Problem

A dispersion-correcting atom-centred potential (DCACP) is a one-electron operator attached to each nucleus. For the collinear H₂ dimer defined below, find how it changes the interaction energy at large centre separation R, to first order in its strength. Then replace it by a local potential with a −c/r⁶ tail and find C₆. The attempt in Part 1 is wrong; Parts 2 to 5 expose and mend it.

Model and conventions

Atomic units are used: lengths in bohr, energies in hartree. A negative interaction energy counts as attractive. Each molecule has bond length d and two electrons in the orbital φ = √w (g₁ + g₂), where gᵢ = (2a/π)^(3/4) exp(−a rᵢ²) and rᵢ is the distance from nucleus i. The pair q = (a, d) thus fixes the density and the geometry, and ∇ means (∂/∂a, ∂/∂d). Define

S = exp(−ad²/2), w = 1/[2(1 + S)], w₀ = S/(1 + S).

Then φ² = w g₁² + w g₂² + w₀ g₀², where g₀ is the same Gaussian at the bond midpoint. Write F(k, r) = erf(kr)/r, with F(k, 0) = 2k/√π, and put k₁ = √(2a), k₂ = √a. The Hartree–Fock energy of an uncorrected molecule is

E₀(q) = 3a − a²d²w₀ + 1/d
  − 4{w[F(k₁, 0) + F(k₁, d)] + w₀F(k₁, d/2)}
  + (2w² + w₀²)F(k₂, 0) + 2w²F(k₂, d) + 4ww₀F(k₂, d/2). (1)

Its minimum q₀ lies at a = 0.370 bohr⁻² and d = 1.55 bohr. The Hessian M there is symmetric and positive definite, with M_aa = 4.92, M_ad = 0.800 and M_dd = 0.458.

From far away, spherical Gaussians act as point charges. A molecule then consists of net charges w₀, −2w₀, w₀ at −d/2, 0, d/2 on its axis, with quadrupole moment

Θ = w₀d²/2, (2)

which is 0.471 at q₀. The leading Coulomb energy of two such molecules A and B on one line is

U = 6Θ_AΘ_B/R⁵. (3)

The model takes (3) as the whole interaction of the uncorrected molecules. It omits higher multipoles, intermolecular exchange and orthogonalisation, and correlation.

Each nucleus carries the projector

v = −σ Σₘ |pₗₘ⟩⟨pₗₘ|,

with normalised functions pₗₘ ∝ rˡ Yₗₘ exp(−br²). The assumed parameters are σ = 0.001 hartree and b = 0.1 bohr⁻². The channels l = 0 (s) and l = 3 (f) are treated as two separate cases. All numbers below belong to this model.

Overlaps with m ≠ 0 vanish by axial symmetry. The Gaussian product rule and the mean-value property of the harmonic polynomial rˡ Yₗ₀ give the overlap of pₗ₀ with a Gaussian g at distance D along the axis:

t₀(D) = η exp(−μD²), t₃(D) = η (γD)³ exp(−μD²)/√15, (4)

where η = [2√(ab)/(a + b)]^(3/2), μ = ab/(a + b) and γ = 2a√b/(a + b).

The two projectors of a molecule, acting on its own two electrons, give the self term

W(q) = −4σw [tₗ(0) + tₗ(d)]². (5)

The projectors of A acting on the electrons of B, and those of B acting on the electrons of A, give the cross term. Mirror symmetry makes q the same in both molecules, so

X(q, R) = −4σw {[tₗ(R − d) + tₗ(R)]² + [tₗ(R) + tₗ(R + d)]²}. (6)

With both minima taken near q₀, the interaction energy is

E_int = min[2E₀ + 2W + U + X] − 2 min[E₀ + W]. (7)

The quantity sought, ΔE, is the part of E_int linear in σ.

1. The wrong attempt

Line 1. To first order, an energy shifts by the expectation value of the added potentials in the unperturbed state.

Line 2. The correction is weak, the molecules are far apart, and relaxation about a minimum changes the energy in second order. So each molecule may be given the bond length and density q₀, both alone and in the dimer.

Line 3. The dimer then shifts by 2W(q₀) + X(q₀, R), and the two free molecules by 2W(q₀). The self terms cancel, leaving

ΔE = X(q₀, R). (wrong)

Line 4. By (6), X is minus a sum of squares, and it falls as a polynomial times exp[−2μ(R − d)²].

Wrong answer: the DCACP adds an attraction at every separation, and its whole effect on the interaction energy vanishes faster than any power of R.

2. The symptom

Carry out the minimisations in (7) numerically, with and without the s projector, at R = 12 bohr. The projector changes E_int by +3.18 × 10⁻⁸ hartree. The attempt predicts −2.64 × 10⁻¹¹ hartree. The true change is repulsive and more than a hundred times larger in magnitude, and no choice of σ > 0 can make (6) positive.

A single molecule already gives a warning. At q₀ the gradient of E₀ + W equals ∇W, which for the s projector is (0.00437, −6.20 × 10⁻⁶) and not zero. Minimising E₀ + W lengthens the bond by 0.00219 bohr and lowers the exponent a by 0.00124 bohr⁻². The corrected molecule therefore has a different quadrupole moment, and a quadrupole moment acts at long range through (3).

3. The faulty line

Line 2 is at fault. Relaxation is of second order in the total perturbation felt by a molecule, and that perturbation contains U as well as W. With ∇U taken with respect to one molecule's q, these two give a relaxation energy per molecule of

−½ (∇W + ∇U)ᵀ M⁻¹ (∇W + ∇U).

The term quadratic in ∇W cancels against the free molecule, and the term quadratic in ∇U does not contain σ. The mixed term −∇Wᵀ M⁻¹ ∇U is linear in σ and proportional to R⁻⁵. Line 2 discards it.

Line 1 is correct, but its unperturbed state is the uncorrected dimer, whose bond lengths and densities differ from those of the free molecules. The self terms in Line 3 must be evaluated at different q and do not cancel.

4. The mended derivation

Step 1. Relax the uncorrected dimer. For each molecule the stationarity condition is M Δq + (6Θ/R⁵)∇Θ = 0 to leading order, so

Δq = −(6Θ/R⁵) M⁻¹∇Θ + O(R⁻¹⁰). (8)

Here and below, Θ and all gradients are evaluated at q₀.

Step 2. Switch on the projectors. Both energies in (7) are stationary in q, so their derivatives with respect to σ come from the explicit dependence of W and X (the Hellmann–Feynman theorem). Hence

ΔE = 2W(q₀ + Δq) + X(q₀ + Δq, R) − 2W(q₀).

Expanding in Δq gives

ΔE = X(q₀, R) + Y + Z + O(σR⁻¹⁰), (9)

with Y = 2∇W·Δq and Z = ∇X·Δq. In ∇X the common q of both molecules is varied.

Step 3. Express Y through the free molecule. Its own projectors shift its parameters and its quadrupole moment by

δq = (δa, δd) = −M⁻¹∇W, δΘ = ∇Θ·δq. (10)

Since M is symmetric, ∇Wᵀ M⁻¹ ∇Θ = −δΘ. Inserting (8) in Y gives

Y = 12ΘδΘ/R⁵. (11)

This is the first-order change of (3) when both moments go from Θ to Θ + δΘ. Differentiating (6) keeps its Gaussian factors, so Z, like X, vanishes faster than any power. For δΘ ≠ 0 the mended asymptote is

ΔE → 12ΘδΘ/R⁵ as R → ∞.

The term is electrostatic, and its sign depends on orientation. In a T-shaped dimer the same point charges give −3 in place of 6 in (3), so Y becomes −6ΘδΘ/R⁵.

Step 4. Show that no R⁻⁶ term arises. The fast decay of the cross term does not depend on Gaussian orbitals. Let an orbital of B obey |φ| ≤ K exp(−κr_B), where r_B is the distance from the centre of B and κ > 0. Let a projector function p be centred a distance D from that centre, with r measured from the projector. The triangle inequality r_B ≥ D − r gives

|⟨p|φ⟩| ≤ K exp(−κD) ∫ |p| exp(κr) d³r.

The integral is finite for a Gaussian p, so |X| is bounded by a constant times exp(−2κR). The same inequality applied to φ² gives this bound for a local Gaussian potential.

Powers of R thus enter through U. The model's molecules are neutral and centrosymmetric, so their multipoles have even order L ≥ 2. Restoring the higher ones adds powers R^−(L_A + L_B + 1), all odd, and products of two such terms start at R⁻¹⁰. Neither the cross term nor the intramolecular shift supplies R⁻⁶.

Step 5. Replace the projectors of A by the local potential v_A = −c_A/(r⁶ + r₀⁶) about its centre, with r₀ > 0, and do likewise for B. Let the densities n_A and n_B decay exponentially and hold N_A and N_B electrons. The cross term is

X = ∫ v_A n_B d³r + ∫ v_B n_A d³r.

The part of n_B farther than R/2 from the centre of B is exponentially small, and v_A is bounded. On the remaining part R⁶v_A is bounded and tends to −c_A at each point. Dominated convergence gives X → −C₆/R⁶, with

C₆ = c_A N_B + c_B N_A. (12)

For the H₂ dimer with c_A = c_B = c this is 4c. The intramolecular shift conserves electron number and leaves (12) unchanged. It again adds the term (11), with δΘ computed from the self term of the new potential.

The coefficient (12) is linear in the electron numbers: c_A N_B is the same for every partner with N_B electrons, whatever its polarisability. The Casimir–Polder coefficient of two isotropic partners, (3/π) ∫₀^∞ α_A(iω) α_B(iω) dω, is instead bilinear in their polarisabilities α.

5. Size of the error

Equations (5) and (10) give the following for a free molecule, in atomic units.

Quantity | s channel | f channel
W | −0.00223 | −6.56 × 10⁻⁶
δd | 0.00218 | 6.74 × 10⁻⁵
δa | −0.00124 | −9.12 × 10⁻⁶
δΘ from the bond length | 9.62 × 10⁻⁴ | 2.97 × 10⁻⁵
δΘ from the exponent | 4.32 × 10⁻⁴ | 3.17 × 10⁻⁶
δΘ in total | 0.00139 | 3.29 × 10⁻⁵

Because t₃(0) = 0, an f projector does not overlap the Gaussian on its own nucleus, and its self term comes from the neighbouring atom. At equal σ and b its δΘ is smaller than that of the s projector by a factor of 42. Both values of δΘ are positive, so Y is repulsive in the collinear dimer.

The attempt misses Y + Z. In the tables R is in bohr, energies are in hartree, and the relative error is |Y + Z|/|X + Y + Z|.

s channel

R | attempt X | missed Y + Z | mended ΔE | error in %
6 | −5.20 × 10⁻⁵ | 1.07 × 10⁻⁶ | −5.09 × 10⁻⁵ | 2.11
8 | −1.36 × 10⁻⁶ | 2.41 × 10⁻⁷ | −1.12 × 10⁻⁶ | 21.6
12 | −2.64 × 10⁻¹¹ | 3.17 × 10⁻⁸ | 3.17 × 10⁻⁸ | 100
16 | −3.79 × 10⁻¹⁸ | 7.52 × 10⁻⁹ | 7.52 × 10⁻⁹ | 100

f channel

R | attempt X | missed Y + Z | mended ΔE | error in %
6 | −8.71 × 10⁻⁴ | 2.06 × 10⁻⁷ | −8.71 × 10⁻⁴ | 0.0236
8 | −1.35 × 10⁻⁴ | 3.29 × 10⁻⁸ | −1.34 × 10⁻⁴ | 0.0245
12 | −3.72 × 10⁻⁸ | 7.51 × 10⁻¹⁰ | −3.64 × 10⁻⁸ | 2.06
16 | −3.56 × 10⁻¹⁴ | 1.77 × 10⁻¹⁰ | 1.77 × 10⁻¹⁰ | 100

The mended s-channel value at R = 12 bohr agrees with the full minimisation of Part 2 to 0.5 %, which removes the symptom.

The mended ΔE passes through zero at R = 9.03 bohr for the s projector and at R = 13.5 bohr for the f projector. In the rows beyond these separations the attempt has the wrong sign. As R → ∞ the ratios X/Y and Z/Y tend to zero, so the absolute error of the attempt falls as 12ΘδΘ/R⁵ while its relative error tends to one.

Step 3 of the mended derivation gives the asymptote Y = 12ΘδΘ/R⁵, which the figure compares with the magnitudes of the attempt X and of the mended ΔE = X + Y + Z for both channels, at σ = 0.001 hartree and b = 0.1 bohr⁻². At short range ΔE is attractive and follows X; the dips on the logarithmic axis mark its changes of sign at R = 9.03 bohr (s) and R = 13.5 bohr (f). Beyond them ΔE is repulsive and settles on Y, while the attempt falls away faster than any power.

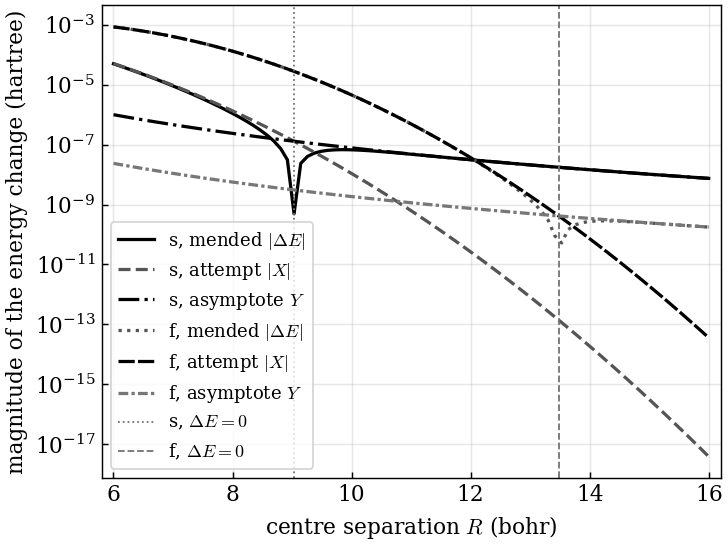

